Hermite Coulomb integrals: the Poisson sum rule and the multipole limit

A Gaussian charge cloud acts on a point charge in two regimes. Inside the cloud the potential obeys Poisson's equation with the local density as source. Far outside, the potential and its derivatives become those of a point multipole. Both statements are derived here for the integrals that carry the electron–nucleus attraction in a Gaussian basis. The first becomes a linear relation between integrals, and the second gets an error bound.

1. Premises and conventions

The exponent p is real and positive. The cloud is centred at P and the point charge sits at C. Write

R = P − C = (X, Y, Z), R = |P − C|, x = pR².

The indices t, u, v are non-negative integers and n = t + u + v. The operator

D_tuv = (∂/∂P_x)^t (∂/∂P_y)^u (∂/∂P_z)^v

acts on the centre P, with C fixed. It therefore also differentiates with respect to X, Y and Z.

The Hermite Gaussian and its Coulomb integral are

Λ_tuv(r) = D_tuv exp(−p|r − P|²),
V_tuv = ∫ Λ_tuv(r) / |r − C| d³r.

The electrostatic prefactor and the signs of the charges are left out until Section 7. The Boys function of order zero is

F₀(x) = ∫₀¹ exp(−xs²) ds,

and the Hermite Coulomb integrals are R_tuv = D_tuv F₀(pR²). The symbol R with three indices is an integral; R without indices is the distance.

The two results to be proved are:

(A) R_(t+2,u,v) + R_(t,u+2,v) + R_(t,u,v+2) = −2p Λ_tuv(C), for every R.

(B) (2π/p) R_tuv = (π/p)^(3/2) D_tuv(1/R) + penetration term, for R > 0, where the penetration term, measured against (π/p)^(3/2)/R^(n+1), is at most (pR²)^(n − 1/2) exp(−pR²) times a constant set by t, u and v, if pR² ≥ 1 and pR² ≥ 2n.

2. From the Coulomb integral to the Boys function

Start with t = u = v = 0. The Gaussian integral ∫₀^∞ exp(−w²b²) dw = ½√π/b, with b = |r − C|, gives

1/|r − C| = (2/√π) ∫₀^∞ exp(−w²|r − C|²) dw.

Insert this into V_000. The integrand is non-negative, so Tonelli's theorem permits the space integral to be done first. Completing the square yields

p|r − P|² + w²|r − C|² = (p + w²)|r − Q|² + [pw²/(p + w²)] R²,

with Q = (pP + w²C)/(p + w²). The space integral of exp(−(p + w²)|r − Q|²) is [π/(p + w²)]^(3/2). Hence

V_000 = 2π ∫₀^∞ (p + w²)^(−3/2) exp[−pR² w²/(p + w²)] dw.

Now substitute s = w/√(p + w²). Then ds = p (p + w²)^(−3/2) dw, and s runs from 0 to 1. The result is

V_000 = (2π/p) F₀(pR²).

For higher indices, D_tuv has to pass through the space integral. Let P stay within a ball of radius B about the origin. From |r|² ≤ 2|r − P|² + 2B² it follows that

exp(−p|r − P|²) ≤ exp(pB²) exp(−p|r|²/2).

Each derivative multiplies the Gaussian by a polynomial, so it is bounded by a constant times exp(−p|r|²/4). This bound divided by |r − C| is integrable in three dimensions. Dominated convergence then justifies the exchange, and

V_tuv = D_tuv V_000 = (2π/p) R_tuv.

3. A one-dimensional integral for every R_tuv

The Hermite polynomials H_m are defined by

(d/dy)^m exp(−y²) = (−1)^m H_m(y) exp(−y²).

With y = √p s X, each derivative with respect to X brings a factor √p s, so

(∂/∂X)^m exp(−ps²X²) = (−√p s)^m H_m(√p s X) exp(−ps²X²).

The Gaussian exp(−ps²R²) is a product of three such factors. Define

h(s) = H_t(√p s X) H_u(√p s Y) H_v(√p s Z).

The integrand of F₀ is smooth in P and the s-interval is finite, so differentiation under the integral is allowed:

R_tuv = (−√p)^n ∫₀¹ s^n h(s) exp(−xs²) ds.

This formula also shows that R_tuv is finite and smooth at R = 0.

4. The Poisson sum rule

Let ∇² be the Laplacian with respect to P. For the Gaussian in the integrand of F₀,

∇² exp(−ps²R²) = (4p²s⁴R² − 6ps²) exp(−ps²R²).

The right-hand side is a total derivative in s, because

d/ds [s³ exp(−xs²)] = (3s² − 2xs⁴) exp(−xs²).

Multiplying this line by −2p and using x = pR² reproduces the Laplacian above. Therefore

∇²F₀(pR²) = −2p ∫₀¹ d/ds [s³ exp(−xs²)] ds = −2p exp(−pR²).

The lower limit contributes zero because of the factor s³.

Apply D_tuv to both sides. Partial derivatives of smooth functions commute, so the left-hand side becomes the sum of three integrals in which one index is raised by two. On the right, exp(−pR²) is the Gaussian exp(−p|r − P|²) taken at r = C, so D_tuv turns it into Λ_tuv(C). This gives

R_(t+2,u,v) + R_(t,u+2,v) + R_(t,u,v+2) = −2p Λ_tuv(C),

which is result (A). Multiplication by 2π/p gives the equivalent form

V_(t+2,u,v) + V_(t,u+2,v) + V_(t,u,v+2) = −4π Λ_tuv(C).

This is Poisson's equation for the density Λ_tuv, in the convention in which a unit charge has the potential 1/distance.

Two consequences follow.

First, at R = 0 the three second derivatives of F₀ are equal by symmetry. Their sum is −2p, so R_200 = R_020 = R_002 = −2p/3.

Second, the rule reduces the set of integrals to be computed. Solved for the last term and shifted in v, it reads for v ≥ 2

R_tuv = −2p Λ_(t,u,v−2)(C) − R_(t+2,u,v−2) − R_(t,u+2,v−2).

Repeated use lowers v to 0 or 1. At total order N there are N + 1 integrals with v = 0 and N with v = 1. These two sets, together with values of Gaussians at C, determine all (N + 1)(N + 2)/2 integrals of that order.

5. The multipole limit and its error

Let R > 0. Split the s-integral as ∫₀¹ = ∫₀^∞ − ∫₁^∞. The first part is ½√(π/x) = ½√(π/p)/R, so

F₀(pR²) = ½√(π/p) (1/R) − G, with G = ∫₁^∞ exp(−xs²) ds.

Apply D_tuv and multiply by 2π/p. Since (2π/p)·½√(π/p) = (π/p)^(3/2),

(2π/p) R_tuv = (π/p)^(3/2) D_tuv(1/R) − (2π/p) G_tuv,

G_tuv = D_tuv G = (−√p)^n ∫₁^∞ s^n h(s) exp(−xs²) ds.

The derivatives may be taken under this integral because, near any point with R > 0, the integrand is bounded by a polynomial in s times a fixed decaying Gaussian in s.

The factor (π/p)^(3/2) is the total charge ∫ exp(−p|r − P|²) d³r. The tensor D_tuv(1/R) is traceless: from

∂²(1/R)/∂X² = 3X²/R⁵ − 1/R³

and its two counterparts, the sum over X, Y and Z vanishes for R > 0. Further derivatives of zero are zero. The whole right-hand side of the sum rule thus comes from the penetration term.

It remains to bound G_tuv. Consider

J_m(x) = ∫₁^∞ s^m exp(−xs²) ds.

With s² = 1 + w this becomes

J_m(x) = ½ exp(−x) ∫₀^∞ (1 + w)^((m−1)/2) exp(−xw) dw.

For m ≥ 1, the inequality 1 + w ≤ exp(w) gives

J_m(x) ≤ exp(−x)/(2x − m + 1), if 2x > m − 1.

For m = 0 the factor (1 + w)^(−1/2) is at most 1, and J_0(x) ≤ exp(−x)/(2x).

The product h(s) is a sum of powers s^k with 0 ≤ k ≤ n. The coefficient of s^k is built from products of k factors taken from √pX, √pY and √pZ. None of these exceeds √x in magnitude, so the coefficient is at most A_k x^(k/2), where A_k depends on t, u and v alone. Take x ≥ 1 and x ≥ 2n. All powers m = n + k are at most 2n, so J_m(x) ≤ exp(−x)/x, and x^(k/2) ≤ x^(n/2). With A = ΣA_k,

|G_tuv| ≤ A p^(n/2) x^(n/2 − 1) exp(−x).

The tensor D_tuv(1/R) is homogeneous of degree −(n + 1) in (X, Y, Z), so its natural scale is 1/R^(n+1). Measured against (π/p)^(3/2)/R^(n+1), the penetration term obeys

|penetration term| / [(π/p)^(3/2)/R^(n+1)] ≤ 2π^(−1/2) A x^(n − 1/2) exp(−x).

This proves result (B). The right-hand side tends to zero as x grows. The exponential is the same for every order, while the power in front of it rises with n.

6. Closed forms for the charge and for the second derivatives

Since ∫₁^∞ exp(−xs²) ds = ½√(π/x) erfc(√x), the penetration part of F₀ is

G = ½√(π/p) g(R), with g(R) = erfc(√p R)/R.

Define the penetration fraction ε as the part of the point-multipole value that has to be subtracted. For n = 0,

ε₀ = erfc(√x).

For n = 2 place P on the z axis above C, so that X = Y = 0 and Z = R. For a function of R alone,

∂²g/∂X² = (X²/R²) g″ + (1/R − X²/R³) g′,

and likewise for Z. On the axis this gives ∂²g/∂Z² = g″ and ∂²g/∂X² = g′/R. The derivatives are

g′ = −erfc(√p R)/R² − 2√(p/π) exp(−pR²)/R,
g″ = 2 erfc(√p R)/R³ + 4√(p/π) (1/R² + p) exp(−pR²).

The point-charge counterparts are 2/R³ along the axis and −1/R³ across it. Division gives

ε_zz = erfc(√x) + 2√(x/π) (1 + x) exp(−x),
ε_xx = erfc(√x) + 2√(x/π) exp(−x).

For large x, ε_zz grows relative to exp(−x) as x^(3/2), which is the power n − 1/2 of the bound with n = 2.

The sum rule provides a check. The trace of the second derivatives of F₀ is

½√(π/p) R^(−3) [2(1 − ε_zz) − 2(1 − ε_xx)] = √(π/p) R^(−3) (ε_xx − ε_zz) = −2p exp(−x),

as Section 4 requires.

To turn a tolerance into a distance, the behaviour of ε_zz with x is needed. Differentiation gives

dε_zz/dx = 2√(x/π) (½ − x) exp(−x).

Thus ε_zz rises from 1 at x = 0 until x = ½ and then falls to zero. Any tolerance below 1 is reached at one value of x, and this value lies above ½. The fraction ε₀ falls for all x > 0.

7. Numerical illustration: a diffuse s distribution in a metal cluster

Take a model cluster of a wiring metal. One electron occupies a normalised s-type Gaussian orbital on one site,

φ(r) = (p/π)^(3/4) exp(−p|r − P|²/2),

with an assumed orbital exponent p/2 = 0.15 Å⁻². A neighbouring site at an assumed distance d = 3 Å along z carries an assumed point charge +e. All results below belong to this model.

The density is φ² = (p/π)^(3/2) exp(−p|r − P|²) with p = 0.300 Å⁻². Each coordinate has the variance 1/(2p), so the root-mean-square radius is √(3/(2p)) = 2.24 Å. At the neighbour, x = pd² = 2.70.

Energy. With κ = e²/(4πε₀_vac), where ε₀_vac is the vacuum permittivity, the attraction energy is

U = −κ (p/π)^(3/2) V_000 = −(κ/d)(1 − ε₀).

The point-charge value −κ/d is −4.80 eV. The penetration fraction is ε₀ = 0.0201, and the energy of the spread cloud is U = −4.70 eV.

Curvature. The second derivatives of U with respect to the position P of the cloud are

∂²U/∂P_z² = −(2κ/d³)(1 − ε_zz) = −0.553 eV/Å²,
∂²U/∂P_x² = ∂²U/∂P_y² = (κ/d³)(1 − ε_xx) = 0.456 eV/Å².

Here ε_zz = 0.481 and ε_xx = 0.145. The three curvatures add up to 0.359 eV/Å². The sum rule predicts 4πκφ²(C) = 0.359 eV/Å², from the density at the neighbour alone. A point-charge model would give zero for this sum.

Extent. Define the extent of the distribution as the distance beyond which the penetration fraction stays below a tolerance of 10⁻⁶. Solving ε₀ = tolerance and ε_zz = tolerance for x, with R = √(x/p), gives:

Energy (n = 0): 6.32 Å
Axial curvature (n = 2): 7.82 Å

The neighbour lies inside both distances, so at this tolerance its integrals require the Boys function. The extent is larger for the curvature than for the energy because ε_zz exceeds ε₀ at every x > 0. In this model a cutoff set from the energy alone is therefore too short for the axial curvature.

The penetration fractions ε_zz, ε_xx and ε₀ are plotted against the distance R between the cloud and the point charge, with p fixed at 0.300 Å⁻². The curve of ε_zz lies highest and reaches the tolerance only at 7.82 Å, whereas ε₀ reaches it at 6.32 Å. At the neighbour's distance of 3 Å, all three fractions are still far above the tolerance.

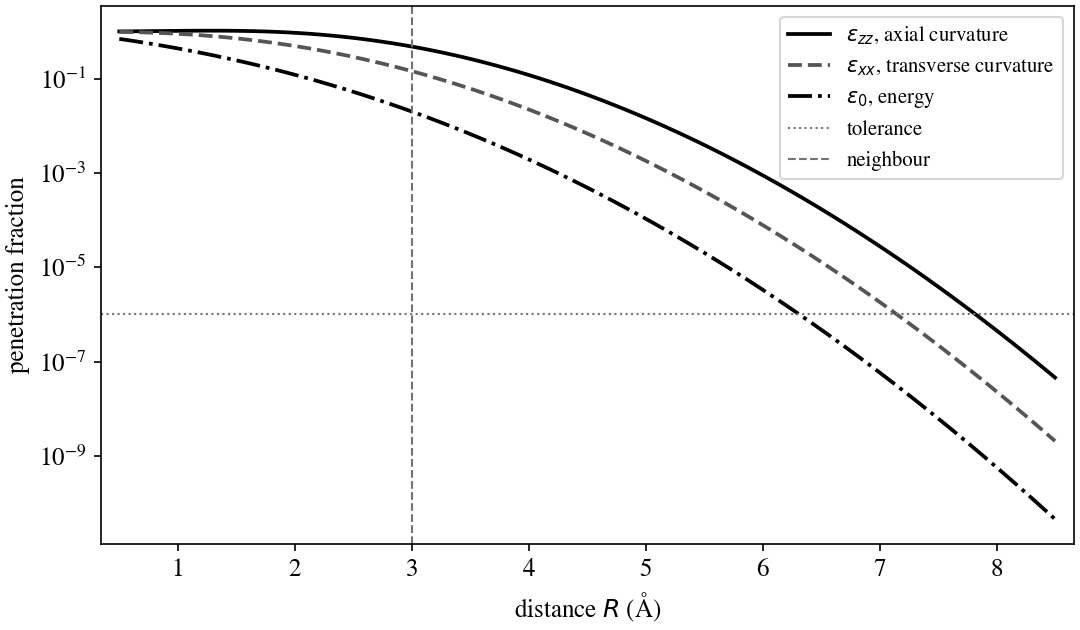

